# Second-harmonic response of a cubic crystal, and of a ZnSe (111) plate

Zinc blende ZnSe belongs to the crystal class $\bar43m$, which has no inversion centre. This guide finds its electric-dipole second-harmonic tensor twice, by two methods, and applies each result to a (111) plate at normal incidence. Stop at each **Predict** and answer before reading on.

## Conventions

The axes $x,y,z$ lie along the cube edges. The field inside the crystal is linearly polarised, $\mathbf E(t)=\mathrm{Re}[E\,\mathbf e\,e^{-i\omega t}]$, with $E>0$ and $\mathbf e$ a real unit vector. The polarisation at $2\omega$ is $\mathrm{Re}[\mathbf P\,e^{-2i\omega t}]$ with

$$P_i=\varepsilon_0\sum_{jk}d_{ijk}E_jE_k,\qquad d_{ijk}=\tfrac12\chi^{(2)}_{ijk},\qquad E_j=E\,e_j .$$

Since $E_jE_k=E_kE_j$, we may choose $d_{ijk}=d_{ikj}$. The pair $jk$ is then contracted to one index: $xx,yy,zz\to1,2,3$ and $yz,zx,xy\to4,5,6$. The quantity we want is the factor

$$g(\mathbf e)=\frac{|\mathbf P|}{\varepsilon_0|d_{14}|E^2}.$$

Neumann's principle supplies the symmetry: the tensor is unchanged by every operation of the crystal's point group.

## Route 1: follow the components

**Predict.** What does an inversion centre do to $d_{ijk}$?

Inversion reverses each axis, so a third-rank component gains $(-1)^3=-1$. Invariance demands $d_{ijk}=-d_{ijk}$, hence $d_{ijk}=0$ in every centrosymmetric class.

Class $\bar43m$ contains twofold rotations about the cube edges. The one about $z$ reverses $x$ and $y$; the one about $x$ reverses $y$ and $z$. Let $n_x,n_y,n_z$ count how often each letter occurs in the index triple of a component.

**Predict.** Which triples survive both rotations?

The component keeps its sign if $n_x+n_y$ and $n_y+n_z$ are even, so the three counts have equal parity. Their sum is 3, which is odd, so all three are odd and each equals 1. The survivors have three different indices: $d_{14}$, $d_{25}$ and $d_{36}$.

The threefold rotation about [111] permutes the axes cyclically, $x\to y\to z\to x$. It carries $d_{xyz}$ into $d_{yzx}$ and then into $d_{zxy}$, so

$$d_{14}=d_{25}=d_{36}.$$

Does the remaining symmetry remove this last constant? The class is generated by the threefold rotation and the operation $\bar4$, which takes $(x,y,z)$ to $(y,-x,-z)$. The latter equates $d_{xyz}$ with $(+1)(-1)(-1)\,d_{yxz}=d_{25}$, which already holds. The constant is allowed.

Both orderings $yz$ and $zy$ contribute to $P_x$, which gives the factor 2:

$$\mathbf P=2\varepsilon_0d_{14}E^2\,(e_ye_z,\;e_ze_x,\;e_xe_y).$$

**Predict.** Find $g$ for [100], [110] and [111].

| Field direction | $\mathbf P/(\varepsilon_0d_{14}E^2)$ | $g$ |
|---|---|---|
| [100] | $(0,0,0)$ | 0 |
| [110] | $(0,0,1)$ | 1 |
| [111] | $(2/3,\,2/3,\,2/3)$ | $2/\sqrt3$, or 1.15 |

**Now the plate.** At normal incidence $\mathbf e$ is perpendicular to the normal $\mathbf n=(1,1,1)/\sqrt3$, so $e_x+e_y+e_z=0$. The [111] entry of the table is therefore out of reach in this geometry.

Squaring the sum gives $e_xe_y+e_ye_z+e_ze_x=-\tfrac12$. The component of $\mathbf P$ along the normal, in units of $\varepsilon_0d_{14}E^2$, is then $(2/\sqrt3)(-\tfrac12)=-1/\sqrt3$.

For the length, use

$$g^2=4(e_x^2e_y^2+e_y^2e_z^2+e_z^2e_x^2)=4\left[\left(-\tfrac12\right)^2-2e_xe_ye_z(e_x+e_y+e_z)\right]=1 .$$

The in-plane part has length $\sqrt{1-1/3}=\sqrt{2/3}$, whatever the direction of $\mathbf e$ in the plate.

The plot below shows $g$ as the field turns from the cube edge [001], equivalent to [100], through [111] to [110], with the constant value for fields in the (111) plate as a horizontal line. Along this path $g$ rises from zero to its maximum of 1.15 at [111] and then falls to 1 at [110]. The plate cannot reach that maximum at normal incidence, but its own $g$ stays at 1 for every field direction.

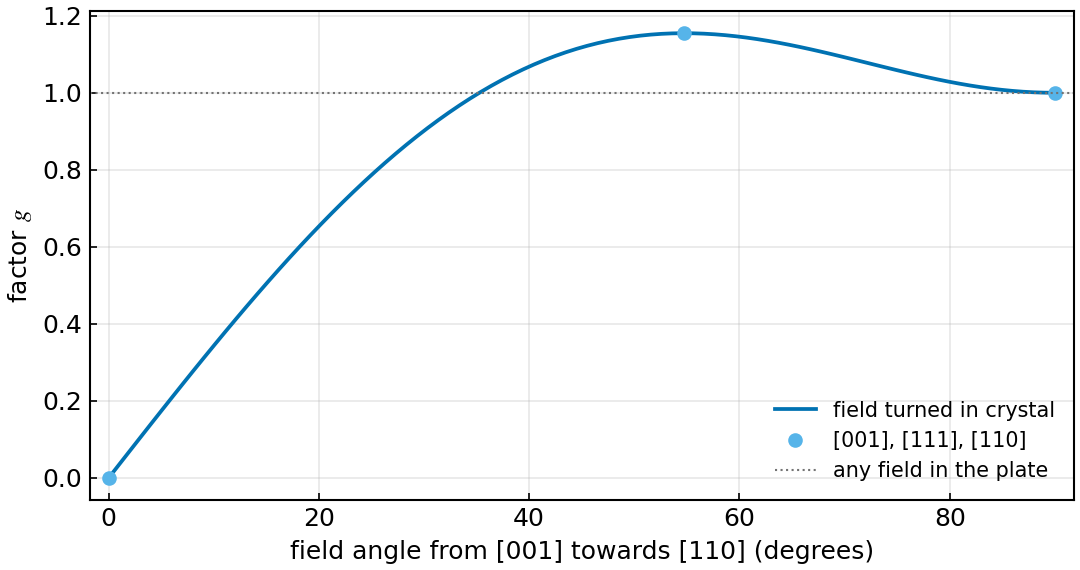

## Route 2: count the invariants, then differentiate one

This route regards $\mathbf P$ as a quadratic map of the field vector. A group operation $g$ with matrix $R$ turns a map $\mathbf Q(\mathbf E)$ into $R\,\mathbf Q(R^{-1}\mathbf E)$. Averaging this action over the group projects onto the allowed maps, and the trace of a projector is the dimension of the space it projects onto.

Let $t(g)$ be the trace of $R$. Products of two field components transform with trace

$$s(g)=\tfrac12\left[t(g)^2+t(g^2)\right],$$

the sum of the products $\lambda_i\lambda_j$, $i\le j$, of the eigenvalues of $R$. The number of free constants is therefore

$$n=\frac1{|G|}\sum_g t(g)\,s(g).$$

**Predict.** What is $n$ if the group contains inversion?

Then $g$ and its product with inversion form a pair. They have opposite $t$ and equal $s$, so they cancel and $n=0$.

In $\bar43m$ the operations permute the axes and attach signs whose product is $+1$. That makes 6 permutations times 4 sign patterns, or 24 operations.

| Operations | Number | $t$ | $s$ | Number × $t$ × $s$ |
|---|---|---|---|---|
| identity | 1 | 3 | 6 | 18 |
| threefold rotations | 8 | 0 | 0 | 0 |
| twofold rotations | 3 | −1 | 2 | −6 |
| $\bar4$ operations | 6 | −1 | 0 | 0 |
| diagonal mirrors | 6 | 1 | 2 | 12 |

The last column sums to 24, so $n=1$. A single map, up to a constant, is allowed.

**Predict.** Can you find that map without solving for components?

The product $E_xE_yE_z$ is invariant, because the operations permute its factors and their signs multiply to $+1$. The gradient of an invariant function transforms as a vector, so

$$\mathbf P=\varepsilon_0d_{14}\nabla_{\mathbf E}F,\qquad F=2E_xE_yE_z,$$

is the allowed map. Its $x$ component is $2\varepsilon_0d_{14}E_yE_z$, which fixes the constant. The other components give $d_{25}=d_{36}=d_{14}$ and no further coefficients.

**Turn to the plate axes.** Take $\mathbf u=(1,1,-2)/\sqrt6$ and $\mathbf v=(-1,1,0)/\sqrt2$ in the plate, and $\mathbf w=(1,1,1)/\sqrt3$ along its normal. Let $u,v,w$ be the components of $\mathbf E$ on them:

$$E_x=\frac u{\sqrt6}-\frac v{\sqrt2}+\frac w{\sqrt3},\quad E_y=\frac u{\sqrt6}+\frac v{\sqrt2}+\frac w{\sqrt3},\quad E_z=-\frac{2u}{\sqrt6}+\frac w{\sqrt3}.$$

Multiplying out,

$$F=\frac{2w^3}{3\sqrt3}-\frac{w(u^2+v^2)}{\sqrt3}-\frac{2(u^3-3uv^2)}{3\sqrt6}.$$

Differentiation gives, in units of $\varepsilon_0d_{14}$,

$$P_u=-\frac{2uw}{\sqrt3}-\sqrt{\tfrac23}\,(u^2-v^2),\quad P_v=-\frac{2vw}{\sqrt3}+2\sqrt{\tfrac23}\,uv,\quad P_w=\frac{2w^2-u^2-v^2}{\sqrt3}.$$

**Predict.** Recover the three factors in this frame, with $E=1$.

- [111] is $(u,v,w)=(0,0,1)$. Then $\mathbf P$ has the single component $P_w=2/\sqrt3$, so $g=2/\sqrt3$.
- [110] is $(1/\sqrt3,\,0,\,\sqrt{2/3})$. Then $P_u=-\sqrt{2/3}$, $P_v=0$, $P_w=1/\sqrt3$, so $g=1$.
- [100] is $(1/\sqrt6,\,-1/\sqrt2,\,1/\sqrt3)$. All three components cancel, so $g=0$.

For normal incidence set $u=E\cos\varphi$, $v=E\sin\varphi$, $w=0$:

$$(P_u,P_v,P_w)=\varepsilon_0d_{14}E^2\left(-\sqrt{\tfrac23}\cos2\varphi,\;\sqrt{\tfrac23}\sin2\varphi,\;-\frac1{\sqrt3}\right).$$

The in-plane length agrees with Route 1. Projecting on $\mathbf e$ and on the in-plane direction perpendicular to it gives

$$P_\parallel=-\sqrt{\tfrac23}\,\varepsilon_0d_{14}E^2\cos3\varphi,\qquad P_\perp=\sqrt{\tfrac23}\,\varepsilon_0d_{14}E^2\sin3\varphi .$$

## Which part sends light along the normal?

Let the fields vary along $w$ alone, and let $\mathbf E_2$ be the field at $2\omega$. Maxwell's equations give

$$\nabla\times\nabla\times\mathbf E_2-\frac{(2\omega)^2}{c^2}\varepsilon\,\mathbf E_2=\mu_0(2\omega)^2\mathbf P,$$

where the linear dielectric constant $\varepsilon$ at $2\omega$ is a scalar in a cubic crystal.

**Predict.** What does $P_w$ produce?

The double curl has no $w$ component here. For $\varepsilon\ne0$, $P_w$ therefore produces the local field $-P_w/(\varepsilon_0\varepsilon)$ along the normal, which carries no energy flux in that direction. The in-plane part drives the wave, so the plate's effective coefficient is

$$d_{\rm eff}=\sqrt{\tfrac23}\,|d_{14}|,$$

or 0.816 $|d_{14}|$, when both output polarisations are collected. With an analyser parallel to $\mathbf e$ it becomes $\sqrt{2/3}\,|d_{14}\cos3\varphi|$.

**Try it.** A model plate has an assumed $d_{14}$ of 0.05 nm/V and an assumed internal field amplitude of 0.01 V/nm. Find the in-plane $|\mathbf P|/(\varepsilon_0E)$, then the part parallel to $\mathbf e$ at $\varphi=\pi/9$.

The first is $\sqrt{2/3}\,d_{14}E$ = 4.08 × 10⁻⁴. The second carries the further factor $\cos(\pi/3)=\tfrac12$ and is 2.04 × 10⁻⁴.

## What each route assumes

**Both routes** assume a local electric-dipole response, Neumann's principle, the ideal class $\bar43m$ and a linearly polarised field. The plate result adds normal incidence and fields that vary along the normal alone. Neither route needs a lossless crystal: $d_{14}$ may be complex.

**Route 1** assumes the choice $d_{ijk}=d_{ikj}$ and cube-edge axes, in which the twofold rotations merely change signs. It uses a few operations and then checks the generators.

**Route 2** assumes the complete list of operations, since the count is an average over the whole group. It does not assume that $\mathbf P$ is a gradient: the count gives one allowed map, and the gradient of $F$ is a nonzero allowed map. Symmetry of $d_{ijk}$ under exchange of all three indices is thus a consequence of the class.